# Field enhancement at a rounded floating-gate corner

## Model and conventions

A silicon nanocrystal of radius $r$ = 3 nm sits in SiO₂ and serves as the floating gate. The model rests on these premises:

- The nanocrystal is a conducting sphere, so its surface is an equipotential.
- The counter-electrode is a concentric conducting sphere of radius $r+d$, with an assumed oxide thickness $d$ = 5 nm.
- The oxide has a uniform permittivity and holds no charge.

The distance from the centre is $\rho$, and the field $E(\rho)$ counts as positive when it points outward. The voltage $V$ is the potential of the nanocrystal minus that of the outer electrode. Here $V$ = 3 V, an assumed value. With $V>0$ the force on an electron in the oxide points inward, so electrons are injected from the outer electrode into the nanocrystal. The quantity sought is the field at that emitting surface, $E(r+d)$.

## Wrong attempt

**This attempt reaches a wrong answer.**

1. Flat electrodes at the same spacing would give the field $V/d$ = 0.600 V/nm.
2. For concentric spheres, curvature multiplies this field by $1+d/r$ = 2.67.
3. The electrons leave the outer electrode, so the factor is applied there:

$$E_{\text{wrong}}(r+d)=\frac{V}{d}\left(1+\frac{d}{r}\right)\qquad\text{(wrong)}$$

The attempt therefore reports 1.60 V/nm at the emitting surface.

## The symptom

The oxide holds no charge, so by Gauss's law the flux $4\pi\rho^2E(\rho)$ is the same through every concentric sphere in it. The claimed outer field then fixes the field throughout the oxide:

$$E(\rho)=E_{\text{wrong}}(r+d)\,\frac{(r+d)^2}{\rho^2}.$$

Its integral across the oxide must return the applied voltage. Instead it gives

$$\int_r^{r+d}E(\rho)\,d\rho=E_{\text{wrong}}(r+d)\,\frac{d\,(r+d)}{r}=V\left(1+\frac{d}{r}\right)^2.$$

This is 21.3 V, although 3 V was applied.

## The faulty line

Step 3 is at fault. The factor $1+d/r$ belongs to the inner surface, at $\rho=r$. The direction in which electrons travel does not move it to the outer one.

## Mended derivation

Constant flux requires $E(\rho)=A/\rho^2$. The voltage condition fixes $A$:

$$V=\int_r^{r+d}\frac{A}{\rho^2}\,d\rho=\frac{A\,d}{r(r+d)},\qquad A=\frac{V\,r(r+d)}{d}.$$

Evaluating the field at the two surfaces gives

$$E(r)=\frac{V}{d}\left(1+\frac{d}{r}\right),\qquad E(r+d)=\frac{V}{d}\,\frac{1}{1+d/r}.$$

The inner field is enhanced and the outer field is reduced. The emitting surface in this example has the field 0.225 V/nm, while the nanocrystal surface has 1.60 V/nm.

### The same step for a rounded edge

An edge rounded in one direction is modelled by long coaxial cylinders of radii $r$ and $r+d$. The flux per unit length, $2\pi\rho E(\rho)$, is now constant, so $E(\rho)=B/\rho$. The voltage condition gives $B=V/\ln(1+d/r)$, and hence

$$E(r)=\frac{V}{d}\,\frac{d/r}{\ln(1+d/r)},\qquad E(r+d)=\frac{V}{d}\,\frac{d/(r+d)}{\ln(1+d/r)}.$$

To compare these fields with $V/d$, set $x=d/r>0$ and write

$$\ln(1+x)=\int_0^x\frac{dt}{1+t}.$$

For $0<t<x$ the integrand lies between $1/(1+x)$ and 1, so

$$\frac{x}{1+x}<\ln(1+x)<x.$$

The inner factor $x/\ln(1+x)$ therefore exceeds 1, and the outer factor $x/[(1+x)\ln(1+x)]$ is below 1.

Both field curves start above the flat-electrode value $V/d$ at the inner surface and end below it at the outer one, with the steeper fall for spheres. They show $E(\rho)$ across the oxide for concentric spheres and coaxial cylinders, with $r$ = 3 nm, $d$ = 5 nm and $V$ = 3 V in both geometries.

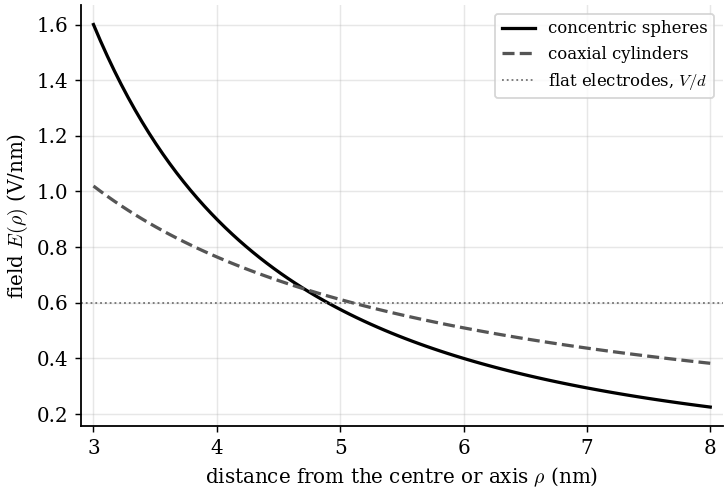

## Size of the error

Dividing the wrong outer field by the correct one gives, for spheres,

$$\frac{E_{\text{wrong}}(r+d)}{E(r+d)}=\left(1+\frac{d}{r}\right)^2.$$

For the nanocrystal model the slip overstates the emitting field by a factor of 7.11, or by 1.38 V/nm. For cylinders the corresponding ratio is $1+d/r$. The table uses the same $r$ and $d$ for both geometries.

| Geometry | Inner field divided by $V/d$ | Outer field divided by $V/d$ | Overstatement by the slip |
|---|---:|---:|---:|
| Concentric spheres | 2.67 | 0.375 | 7.11 |
| Coaxial cylinders | 1.70 | 0.637 | 2.67 |

Reversing the sign of $V$ reverses the field everywhere and leaves its magnitude unchanged. Electrons then leave the nanocrystal, and the magnitude of the field at the emitting surface becomes 1.60 V/nm. The emitting surface thus decides which factor to use: the inner factor for electrons leaving the nanocrystal, the outer factor for electrons entering it.